## Appendix: Uniform silicon removal in the soft-reveal window

Soft reveal has to expose every via tip by a useful length while each tip keeps an unbroken liner. The liner criterion for this window compares the incoming height variation with the etch allowance of the liner. It rests on the assumption that the etch removes the same depth of silicon at every via. Without that assumption, the requirement gains a term proportional to the total silicon removed, including the part that covers the tips before the etch.

### Definitions and premises

Let $s_i$ be the thickness of silicon between the ground back surface and the outer face of the liner cap on via $i$. It equals the local silicon thickness minus the via depth, both measured from the front surface. Its extremes over the wafer are $s_{\min}$ and $s_{\max}$, and

$$D=s_{\max}-s_{\min}.$$

The protrusion $p_i$ is the distance from the original outer face of the cap down to the etched silicon surface. Defined this way, it does not change as the cap becomes thinner. The least useful protrusion is $p_{\min}>0$.

The selectivity $S$ is the silicon removal rate divided by the liner removal rate. It has the same value at all sites and times. The liner etches at the same rate in all directions, is $t_L$ thick on the cap and is at least that thick on the exposed sidewall. The silicon surface around each via is flat, and every via is longer than its final protrusion.

### Where the assumption enters

With uniform removal, one recess depth $X$ applies to all vias:

$$p_i=X-s_i .$$

The liner of via $i$ is attacked while the silicon surface recedes by $p_i$, so it loses a thickness $p_i/S$. The two demands on the process are therefore

$$X-s_{\max}\ge p_{\min},\qquad \frac{X-s_{\min}}{S}<t_L .$$

The first sets the smallest permissible recess, $X_0=p_{\min}+s_{\max}$. Since liner loss increases with $X$, a suitable recess exists if and only if $X_0$ meets the second demand:

$$p_{\min}+D<S\,t_L .$$

The inequality is strict because at equality the most exposed cap has zero thickness left.

Uniformity enters in the subtraction of two protrusions. The common $X$ cancels, so their difference is fixed by the incoming wafer. The absolute cover thickness then drops out, and $D$ alone describes the variation.

### The correction for non-uniform removal

Now let the local recess be $(1+\delta_i)X$, where $X$ is the nominal recess and $|\delta_i|\le u<1$. The local factor multiplies the silicon and liner rates alike, which leaves $S$ unchanged. The protrusion becomes

$$p_i=(1+\delta_i)X-s_i .$$

Consider the adverse pairing, in which the thickest cover occurs at a slowest site and the thinnest cover at a fastest site. The demands are then

$$(1-u)X-s_{\max}\ge p_{\min},\qquad (1+u)X-s_{\min}<S\,t_L .$$

The smallest permissible nominal recess is now $X_0/(1-u)$. Inserting it in the second demand gives

$$\frac{1+u}{1-u}\,X_0-s_{\min}<S\,t_L .$$

Because $(1+u)/(1-u)=1+2u/(1-u)$ and $X_0-s_{\min}=p_{\min}+D$, this is

$$p_{\min}+D+C<S\,t_L,\qquad C=\frac{2u}{1-u}\,(p_{\min}+s_{\max}).$$

To first order in $u$, the correction is

$$C_1=2u\,(p_{\min}+s_{\max}).$$

Since $C_1=(1-u)C$, the first-order term falls short of the full correction by the fraction $u$.

The factor 2 has two equal first-order parts. The slow site requires a longer etch, which adds $uX_0$ to the nominal recess. The fast site then runs ahead of the nominal recess by another $uX_0$.

The correction contains $s_{\max}$ itself, whereas the uniform criterion contains the difference $s_{\max}-s_{\min}$. Adding a thickness $\Delta$ of silicon over every via leaves $D$ unchanged but raises $C$ by $2u\Delta/(1-u)$. A grind that stops farther from the tips thus uses up liner allowance even if it leaves the same thickness variation.

### The role of the pairing

If $u$ bounds the rate variation but the pairing is unknown, the corrected inequality is sufficient: no via can protrude less than the slow, thickly covered one or more than the fast, thinly covered one. It is also necessary when both of these combinations occur.

The opposite pairing reverses the sign. Take two groups of vias, with the thickest cover at the fast sites and the thinnest at the slow sites. As long as the thickly covered group still protrudes least, the smallest nominal recess is $X_0/(1+u)$, and the largest protrusion is

$$p_{\min}+D-\frac{2u}{1+u}\,X_0 .$$

This holds for $2uX_0/(1+u)\le D$. An etch profile matched to the thickness profile therefore compensates part of $D$.

### Size in a wet alkaline reveal

Consider a model wet alkaline etch with an assumed silicon-to-oxide selectivity $S=$ 1000 and an assumed oxide liner thickness $t_L=$ 200 nm. The cover is assumed to range from $s_{\min}=$ 6 µm to $s_{\max}=$ 9 µm, and the least useful protrusion is assumed to be 2 µm. The assumed rate variation is $u=$ 0.05, with the adverse pairing. The vias have an assumed length of 50 µm, which exceeds the largest protrusion below.

These values give $D=$ 3 µm and a liner allowance $S\,t_L=$ 200 µm. The first-order correction is $C_1=$ 1.10 µm, and the full correction is $C=$ 1.16 µm.

| Quantity at the smallest permissible recess | Uniform removal | Non-uniform removal |
|---|---:|---:|
| Nominal recess (µm) | 11 | 11.6 |
| Largest protrusion (µm) | 5 | 6.16 |
| Largest liner loss (nm) | 5 | 6.16 |
| Selectivity that must be exceeded | 25 | 30.8 |

The correction raises the largest protrusion, and with it the liner loss, by 23.2%. Measured against the unused allowance $S\,t_L-p_{\min}-D$, the same correction is 0.594%. High selectivity leaves $C$ itself unchanged, because $C$ does not contain $S$; it enlarges the allowance from which $C$ is taken.

In this model, the consequence of ignoring non-uniformity appears first in the protrusion. If the etch stops at the recess $X_0$ calculated for uniform removal, the slow, thickly covered via protrudes by

$$(1-u)X_0-s_{\max}=p_{\min}-uX_0,$$

which is 1.45 µm instead of the required 2 µm. Restoring the required value takes an additional nominal recess of $uX_0/(1-u)=$ 0.579 µm. The liner allowance accommodates this longer etch.

The correction equals the incoming variation $D$ when

$$s_{\max}=\frac{1-u}{2u}\,D-p_{\min}.$$

With $D$, $u$ and $p_{\min}$ held at the model values, this occurs at a thickest cover of 26.5 µm. Beyond that thickness, etch non-uniformity contributes more to the spread in protrusion than the via-depth and silicon-thickness variations together.

The correction rises linearly with the thickest cover, and a larger rate variation makes it overtake the incoming variation $D$ at a thinner cover; for the smallest $u$ shown, it stays below $D$ over the whole range. The curves give the full correction $C$ against $s_{\max}$ for $u=$ 0.025, 0.05 and 0.1, with $p_{\min}=$ 2 µm and $D=$ 3 µm held fixed.

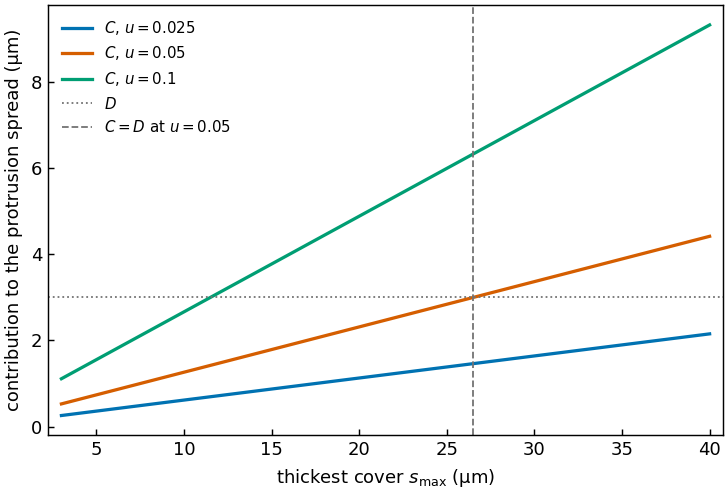

